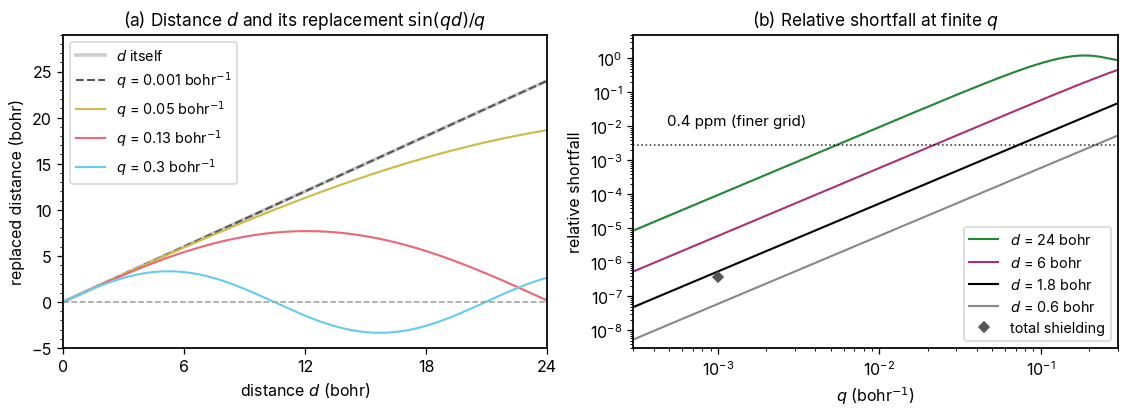

**1. In panel (a), one curve treats two points 24 bohr apart as if they almost coincided. Where does panel (b) record the same event?**

The magnetic shielding of a nucleus in an insulating crystal depends on position differences $d$ within the induced response. Bloch states cannot carry a bare $d$, so each one is replaced by $\sin(qd)/q$, with $q$ small.

At the right edge of (a), look for the curve that has just come back to the dashed zero line. The sine vanishes at $qd=\pi$, which for $d=24$ bohr means $q=\pi/24\approx0.13$ bohr$^{-1}$. In (b), the green curve passes through $10^0$ at this $q$: the whole distance has been lost.

Above $10^0$ the replaced distance is negative, so a contribution from that separation enters with the wrong sign. The green curve's later descent is no recovery of accuracy. At $q=0.3$ bohr$^{-1}$ the light blue curve in (a) ends below 3 bohr, where 24 is required.

**2. How small must $qd$ be for the replacement to be good enough?**

The dotted line in (b) offers a tolerance. It belongs to a planar model crystal, not a real material, with a square cell of side 6.0 bohr and a computed shielding of 138.77 ppm for one of its atoms. Refining the real-space grid from 0.6 to 0.375 bohr changes that shielding by about 0.4 ppm, or $2.9\times10^{-3}$ of it.

Read the $q$ at which the green, magenta and black curves each cross this line, and multiply by the curve's $d$. The three products agree, because for small $qd$ the relative shortfall is $q^2d^2/6$, and so

$$qd=\sqrt{6\times2.9\times10^{-3}}\approx0.13 .$$

This is some 24 times smaller than the $\pi$ of the first question. The tolerance is used up long before a curve in (a) visibly bends. For $q=0.05$ bohr$^{-1}$ the limit is $d\approx2.6$ bohr, where the yellow curve still lies on the grey one to the eye.

**3. The diamond is the error of the complete shielding at $q=0.001$ bohr$^{-1}$. Which single distance would give the same relative error?**

Read the diamond's height $s$ and invert the quadratic law: $d_{\rm eff}=\sqrt{6s}/q$. The result is about 1.5 bohr, a quarter of the lattice constant, which is why the diamond sits where it does among the four lines.

One correction is easy to make. Two on-site terms of the shielding, together 19.30 ppm, contain no replaced distance. Referring the error to the remaining 119.47 ppm multiplies $d_{\rm eff}$ by $\sqrt{138.77/119.47}\approx1.08$, giving about 1.6 bohr.

This length measures the sensitivity to $q$; it is not the radius of a current loop. Contributions to the shielding carry signs, and a small $d_{\rm eff}$ can come from a short-ranged response, from cancellation between distant parts, or from both. The band gap supports the first, but one diamond cannot separate them.

**4. How far could $q$ be raised before its error matched the effect of the finer grid?**

Draw a line through the diamond parallel to the straight parts of the curves. It must climb by a factor of about 8000 to reach the dotted line. With slope two, $q$ grows by $\sqrt{8000}\approx90$, to roughly 0.09 bohr$^{-1}$.

That end point is an extrapolation, and the green curve shows its weakness. At $q=0.09$ bohr$^{-1}$ a separation of 24 bohr has $qd\approx2.2$, already past the maximum of the sine, and the curve has begun to bend away from its straight line. How much this matters depends on how much of the response lives at such distances.

A tenfold increase is much safer. At $q=0.01$ bohr$^{-1}$ even 24 bohr gives $qd=0.24$, and the next term of the series changes the shortfall by only $(qd)^2/20\approx0.3\%$. The error of the shielding is then 100 times the diamond's, about 0.005 ppm, still some 80 times below the grid effect. From 0.001 to 0.01 bohr$^{-1}$, then, the choice of $q$ is immaterial to the predicted shielding of this crystal.

**5. Is there any purpose for which the diamond's error is large?**

Yes: testing the response formula itself. The same model crystal was also diagonalized in real uniform magnetic fields, and the shielding extrapolated to zero field. The two routes differ by 0.00005 ppm, and nearly all of this is the finite-$q$ error marked by the diamond. Removing it leaves about 0.00001 ppm or less.

An error that is negligible in the prediction therefore dominates the comparison. To reduce it fivefold, to the level of that remainder, $q$ must fall by $\sqrt5$, to about 0.00045 bohr$^{-1}$, still inside panel (b). The price is that numerical noise in the difference between the $+q$ and $-q$ terms is divided by a smaller $q$, and so grows by the same $\sqrt5$.

For the shielding as a prediction, that effort buys nothing. The grid shift is thousands of times larger, and it is only the change between two grids, not a bound on the remaining grid error.